Dear colleague,

In long-range-corrected density-functional tight binding (DFTB), the exchange matrix is built from three ingredients: the orbital overlaps, the change of the density matrix on forming the molecule, and one function g of the distance between two atoms. Both the matrix and a closed form for g follow from the five premises I set down for you here.

Premises

I use atomic units, with lengths in bohr and energies in hartree. The basis consists of real, normalised atomic orbitals φ_m with overlap matrix S, and different orbitals on one atom are orthogonal. The indices m, n, a, b run over these orbitals, while A and B label atoms.

My first premise is a closed shell. Each occupied molecular orbital ψ_i = Σ_m c_mi φ_m is real and holds two electrons, and these orbitals are orthonormal. The density matrix counts both spins:

P_mn = 2 Σ_i c_mi c_ni.   (1)

The second premise is a split of the Coulomb repulsion by a range parameter w > 0,

1/r = exp(−wr)/r + v(r),   v(r) = [1 − exp(−wr)]/r.   (2)

The exchange belonging to the first part, the Yukawa kernel, is left to a local density functional. The exchange belonging to the long-range part v is taken as Fock exchange with full weight.

The third premise is an expansion about a reference. I write P = P⁰ + ΔP, where the diagonal matrix P⁰ holds the occupations of neutral, spherical atoms, and I take the energy to second order in the form

E = E⁰ + Σ_mn H⁰_mn ΔP_mn + ½ Σ_AB γ_AB Δq_A Δq_B + E₂.   (3)

Here E⁰ and H⁰ depend on the reference and on w but not on ΔP. The quantity Δq_A is the excess Mulliken population of atom A, the sum of ΔP_mn S_mn over m on A and over all n. The term E₂ is the part of the long-range Fock exchange that is quadratic in ΔP.

The fourth premise is the Mulliken approximation. Each product of two orbitals is replaced by two spherical clouds of equal weight,

φ_m φ_n → ½ S_mn (F_m + F_n),   (4)

where F_m is a cloud of unit charge centred on the atom that carries φ_m. Both sides integrate to S_mn, so the replacement conserves the charge of every product.

The fifth premise gives each atom one Slater cloud, shared by all its orbitals:

F_A(r) = (τ_A³/8π) exp(−τ_A r).   (5)

The distance r is measured from nucleus A, and τ_A > 0. Since the integral of r² exp(−τr) from 0 to ∞ is 2/τ³, the cloud has unit charge.

For two such clouds with centres a distance R apart, I define the Yukawa gamma as

γY_AB = ∬ F_A(r) F_B(r′) exp(−w|r − r′|)/|r − r′| d³r d³r′,   (6)

where r and r′ now denote points in space. The Coulomb gamma γ_AB of (3) is the same integral at w = 0. By (2), the interaction of the clouds through v is

g_AB = γ_AB − γY_AB.   (7)

When I write g_mn with orbital indices, I mean g for the two atoms that carry φ_m and φ_n, with R = 0 if they are the same atom.

The exchange matrix

Let (ma|bn) stand for the integral of φ_m(r) φ_a(r) v(|r − r′|) φ_b(r′) φ_n(r′) over both points, and use the same bracket for molecular orbitals. Because the orbitals are real, the bracket is unchanged when you swap the two indices on either side, or the two sides with each other.

Fock exchange acts between electrons of equal spin, and each spin contributes −½ Σ_ij (ij|ji), with i and j running over the occupied orbitals. I add the two spins and expand the orbitals in the basis. By (1), the sum over i gives P_mn/2 and the sum over j gives P_ab/2, so that

Ex = −Σ_ij (ij|ji) = −¼ Σ_mnab P_mn P_ab (ma|bn).   (8)

This expression is quadratic in P, so inserting P = P⁰ + ΔP produces terms of order zero, one and two. The term without ΔP belongs to E⁰. The two linear terms are equal, because interchanging the pairs (m, n) and (a, b) turns the bracket into (am|nb), which equals (ma|bn). Together they contribute −½ Σ_ab P⁰_ab (ma|bn) to H⁰_mn. What remains is

E₂ = −¼ Σ_mnab ΔP_mn ΔP_ab (ma|bn).   (9)

The exchange matrix is the derivative of E₂ with respect to ΔP_mn, with the elements treated as independent variables. The two factors of ΔP contribute equally, by the same interchange of pairs, and therefore

Hx_mn = −½ Σ_ab ΔP_ab (ma|bn).   (10)

Now I apply (4) to both sides of the bracket. The left side becomes ½ S_ma (F_m + F_a) and the right side becomes ½ S_bn (F_b + F_n). Each cloud on the left interacts through v with each cloud on the right, which gives four terms:

(ma|bn) → ¼ S_ma S_bn (g_mb + g_mn + g_ab + g_an).   (11)

Putting (11) into (10), you obtain the long-range-corrected exchange matrix,

Hx_mn = −(1/8) Σ_ab ΔP_ab S_ma S_bn (g_mb + g_mn + g_ab + g_an).   (12)

The factor 1/8 is thus the product of the ½ in (10), which belongs to a density matrix summed over spin, and one ½ from each of the two Mulliken replacements. The right side of (11) has the same index symmetries as the original bracket. Consequently (12) is the derivative of the energy (9) evaluated with (11), and renaming a ↔ b shows that Hx is symmetric.

The derivative of the charge term in (3), symmetrised in m and n, is ½ S_mn (V_m + V_n), where V_m = Σ_B γ_AB Δq_B for φ_m on atom A. Making E stationary while keeping the orbitals orthonormal then gives

H c = ε S c,   H_mn = H⁰_mn + ½ S_mn (V_m + V_n) + Hx_mn.   (13)

A solution is self-consistent when its occupied orbitals reproduce the ΔP from which H was built.

The Yukawa gamma

The integral (6) is a convolution of three spherical functions, so its Fourier transform is a product. My convention for a spherical function f and its transform f̃ is

f̃(k) = (4π/k) ∫ r sin(kr) f(r) dr,
f(R) = [1/(2π²R)] ∫ k sin(kR) f̃(k) dk,

with both integrals running from 0 to ∞. The integral of exp(−λr) sin(kr) over r is k/(k² + λ²). Differentiating with respect to λ shows that the integral of r exp(−λr) sin(kr) is 2λk/(k² + λ²)². Hence the Yukawa kernel has the transform 4π/(k² + w²), and a Slater cloud has the transform τ⁴/(k² + τ²)². The convolution theorem gives

γY(R) = [2/(πR)] ∫ k sin(kR) Q(k²) dk,   (14)

Q(x) = τ_A⁴ τ_B⁴/[(x + τ_A²)² (x + τ_B²)² (x + w²)].

I evaluate (14) by splitting Q into partial fractions. Let Y_j(λ) be the value that the right side of (14) takes when Q is replaced by 1/(x + λ²)ʲ. For j = 1 this is the inverse of the Yukawa transform just found. Differentiating under the integral gives the recursion Y_(j+1) = −[1/(2jλ)] ∂Y_j/∂λ, from which

Y₁ = exp(−λR)/R,
Y₂ = exp(−λR)/(2λ),
Y₃ = (1 + λR) exp(−λR)/(8λ³),
Y₄ = (3 + 3λR + λ²R²) exp(−λR)/(48λ⁵).   (15)

Suppose first that τ_A, τ_B and w are all different. Then Q has one simple pole and two double poles:

Q = C/(x + w²) + L_A/(x + τ_A²) + M_A/(x + τ_A²)² + L_B/(x + τ_B²) + M_B/(x + τ_B²)².

To find C, multiply by x + w² and set x = −w². To find M_A, multiply by (x + τ_A²)² and set x = −τ_A². The coefficient L_A is the derivative of that same product at that point, which is M_A times the logarithmic derivative −2/(x + τ_B²) − 1/(x + w²). The results are

C = τ_A⁴ τ_B⁴/[(τ_A² − w²)² (τ_B² − w²)²],
M_A = −τ_A⁴ τ_B⁴/[(τ_A² − τ_B²)² (τ_A² − w²)],
L_A = M_A [2/(τ_A² − τ_B²) + 1/(τ_A² − w²)],   (16)

and you get M_B and L_B by interchanging A and B. Replacing each fraction by its Y from (15) gives

γY(R) = C exp(−wR)/R + [L_A/R + M_A/(2τ_A)] exp(−τ_A R) + [L_B/R + M_B/(2τ_B)] exp(−τ_B R).   (17)

Since Q falls faster than 1/x at large x, the coefficients of its first-order fractions satisfy C + L_A + L_B = 0. The 1/R terms of (17) therefore cancel at R = 0, and γY stays finite there. Setting w = 0 in (16) and (17) gives the Coulomb gamma, for which C = 1.

For two atoms with the same exponent τ ≠ w, the double poles merge into one of fourth order. With y = x + τ² and D = τ² − w², we have x + w² = y − D. The factorisation y⁴ − D⁴ = (y − D)(y³ + y²D + yD² + D³) then gives

Q = τ⁸ [1/(D⁴(y − D)) − 1/(D⁴y) − 1/(D³y²) − 1/(D²y³) − 1/(Dy⁴)].

I abbreviate η = τ²/(τ² − w²) and z = τR, and use all four lines of (15):

γY(R) = η⁴ [exp(−wR) − exp(−z)]/R − τ exp(−z) [η³/2 + η²(1 + z)/8 + η(3 + 3z + z²)/48].   (18)

The coefficient η⁴ is the C of (16) at equal exponents. At w = 0 we have η = 1, and collecting powers of z gives

γ(R) = [1 − exp(−z)]/R − τ exp(−z) (11/16 + 3z/16 + z²/48).   (19)

For the value on one atom, let R go to zero in (18). The first term tends to η⁴(τ − w), so γY(0) = η⁴(τ − w) − τ(η³/2 + η²/8 + η/16). With u = w/τ and η = 1/(1 − u²), this is τ times a fraction whose denominator is 16(1 − u²)⁴ and whose numerator is

5 − 16u + 15u² − 5u⁴ + u⁶ = (1 − u)⁴ (5 + 4u + u²).

Cancelling (1 − u)⁴ leaves

γY(0) = τ (5 + 4u + u²)/[16(1 + u)⁴],   γ(0) = 5τ/16.   (20)

Equations (7) and (16) to (20) supply every g that enters (12). The integral (14) is continuous in the exponents and in w, so if w coincides with an exponent you take the corresponding limit of these formulas.

Large distance and small w

Take first 0 < w < min(τ_A, τ_B). The term with exp(−wR) then decays most slowly in (17) and in (18), so that at large R

γY(R) ∼ C exp(−wR)/R,   (21)

in the sense that the ratio of the two sides tends to 1. If w exceeds the smaller exponent, the slowest term is instead the one that decays with that exponent. In both cases γY falls exponentially, while γ differs from 1/R by exponentially falling terms. At fixed w > 0, therefore, R g(R) tends to 1: the function g has the Coulomb tail 1/R.

For small w, I go back to the kernel itself. The inequalities t − t²/2 ≤ 1 − exp(−t) ≤ t, valid for t ≥ 0, give w − w²r/2 ≤ v(r) ≤ w. The clouds are positive and normalised, so g is an average of v and obeys the same bounds with r replaced by the mean distance between a point of one cloud and a point of the other. The mean radius of the cloud (5) is 3/τ, and by the triangle inequality that mean distance is at most R + 3/τ_A + 3/τ_B. Hence

w − (w²/2)(R + 3/τ_A + 3/τ_B) ≤ g(R) ≤ w.   (22)

At fixed R, g vanishes linearly as w goes to 0. Each of the four terms in (12) then equals w to first order, so at fixed ΔP the matrix Hx = −(w/2) S ΔP S + O(w²) vanishes too.

You cannot interchange the two limits. Sending R to infinity first gives R g = 1 for every w > 0, whereas sending w to 0 first gives R g = 0 for every R. The upper bound in (22) also shows that g lies below 1/R by at least the factor wR whenever R < 1/w.

The π gap of a model ethylene

My model is a planar C₂H₄ with two equivalent carbon atoms and a minimal valence basis, in a state that keeps these symmetries. The two carbon p orbitals perpendicular to the plane, φ₁ and φ₂, are odd under reflection in the plane, and all other basis orbitals are even. Thus S, H⁰ and ΔP have no elements between the odd (π) block and the even (σ) block. In (12) the product S_ma ΔP_ab S_bn links orbitals of equal parity, so the π block of Hx is determined by the π blocks of S and ΔP.

I call the π overlap S₁₂ = s, with 0 ≤ s < 1, and write H⁰₁₁ = H⁰₂₂ = h₀ and H⁰₁₂ = h₁. For the carbon reference I choose one electron in each of the four valence orbitals, which is neutral and spherical and makes the π block of P⁰ the unit matrix. The two values of g that we need are g₀ = g(0) and g₁ = g(R), where R is now the carbon-carbon distance.

The equivalence of the carbon atoms fixes the two π orbitals as

ψ± = (φ₁ ± φ₂)/√[2(1 ± s)].

I put two electrons into ψ₊. By (1), all four π elements of P then equal p = 1/(1 + s). The off-diagonal elements of ΔP are p, and the diagonal ones are d = p − 1 = −sp.

The sum (12) has four terms for each element. For Hx₁₁, the pair (a, b) = (1, 1) gives 4d g₀, the pairs (1, 2) and (2, 1) give 2(g₀ + g₁)ps each, and (2, 2) gives 2(g₀ + g₁)ds². For Hx₁₂, the pair (1, 2) gives 4p g₁, the pairs (1, 1) and (2, 2) give 2(g₀ + g₁)ds each, and (2, 1) gives 2(g₀ + g₁)ps². Adding these, inserting d = −sp and multiplying by −1/8, you find

Hx₁₁ = Hx₂₂ = −sκ,   Hx₁₂ = −κ,

κ = [2g₁ − s²(g₀ + g₁)]/[4(1 + s)].   (23)

Both carbon atoms have the same potential V, so the charge term in (13) is V times the overlap matrix. The eigenvalues belonging to ψ± are (H₁₁ ± H₁₂)/(1 ± s), that is,

ε± = (h₀ ± h₁)/(1 ± s) + V ∓ κ.

The exchange matrix shifts the occupied level by −κ and the empty level by +κ. I define the π gap as the difference of orbital energies G = ε₋ − ε₊, from which V cancels:

G = G₀ + 2κ,   G₀ = 2(s h₀ − h₁)/(1 − s²).   (24)

If G > 0, the orbital I occupied is the lower of the two, and the π solution is self-consistent without iteration. At s = 0 the exchange contribution 2κ reduces to g₁.

For the numbers I take w = 0.3 bohr⁻¹. The remaining inputs are assumed parameters of the model: R = 2.5 bohr, τ = 1.2 bohr⁻¹, s = 0.3, h₀ = −0.2 hartree and h₁ = −0.16 hartree. The last two are understood as the elements of H⁰ at this w, so they already contain the exchange term linear in ΔP, and 2κ is the contribution of E₂.

On one carbon atom, (20) gives γ = 0.3750 hartree and γY = 0.1862 hartree, so g₀ = 0.1888 hartree. Between the two carbon atoms, (19) and (18) give γ = 0.2942 hartree and γY = 0.1207 hartree, so g₁ = 0.1735 hartree. Both values of g lie below w, as (22) requires.

At this distance the asymptotic form (21), with C = 1.29, would give 0.245 hartree, which exceeds the full γY. The product R g₁ is 0.434, below the bound wR = 0.750 and below its large-distance limit of 1. The bond therefore calls for the full expression (18).

The plot below shows γ, γY and their difference g against R, from (18) and (19) with τ = 1.2 bohr⁻¹ and w = 0.3 bohr⁻¹ held fixed. You can see that g stays below the bound w everywhere and is nearly flat out to the marked bond length of 2.5 bohr, which is why g₁ is so close to g₀. Only at several times that distance has γY died away, so that g joins γ in the Coulomb tail 1/R.

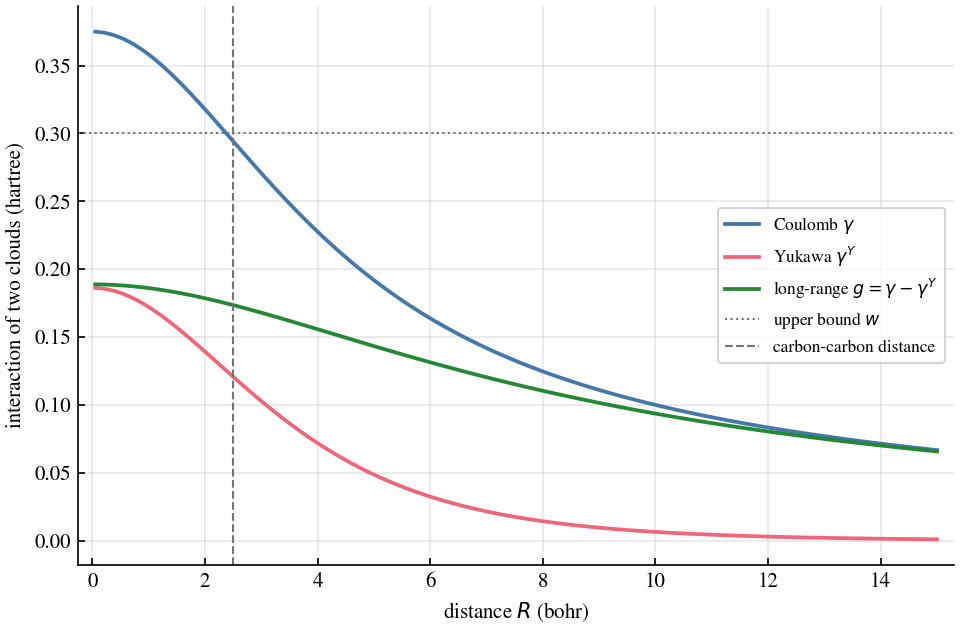

Equation (23) now gives κ = 1.65 eV. The exchange matrix widens the gap by 2κ = 3.29 eV, which is less than the g₁ = 4.72 eV you would get by setting s = 0 in that equation. With G₀ = 5.98 eV from (24), the π gap of the model ethylene at w = 0.3 bohr⁻¹ is G = 9.27 eV.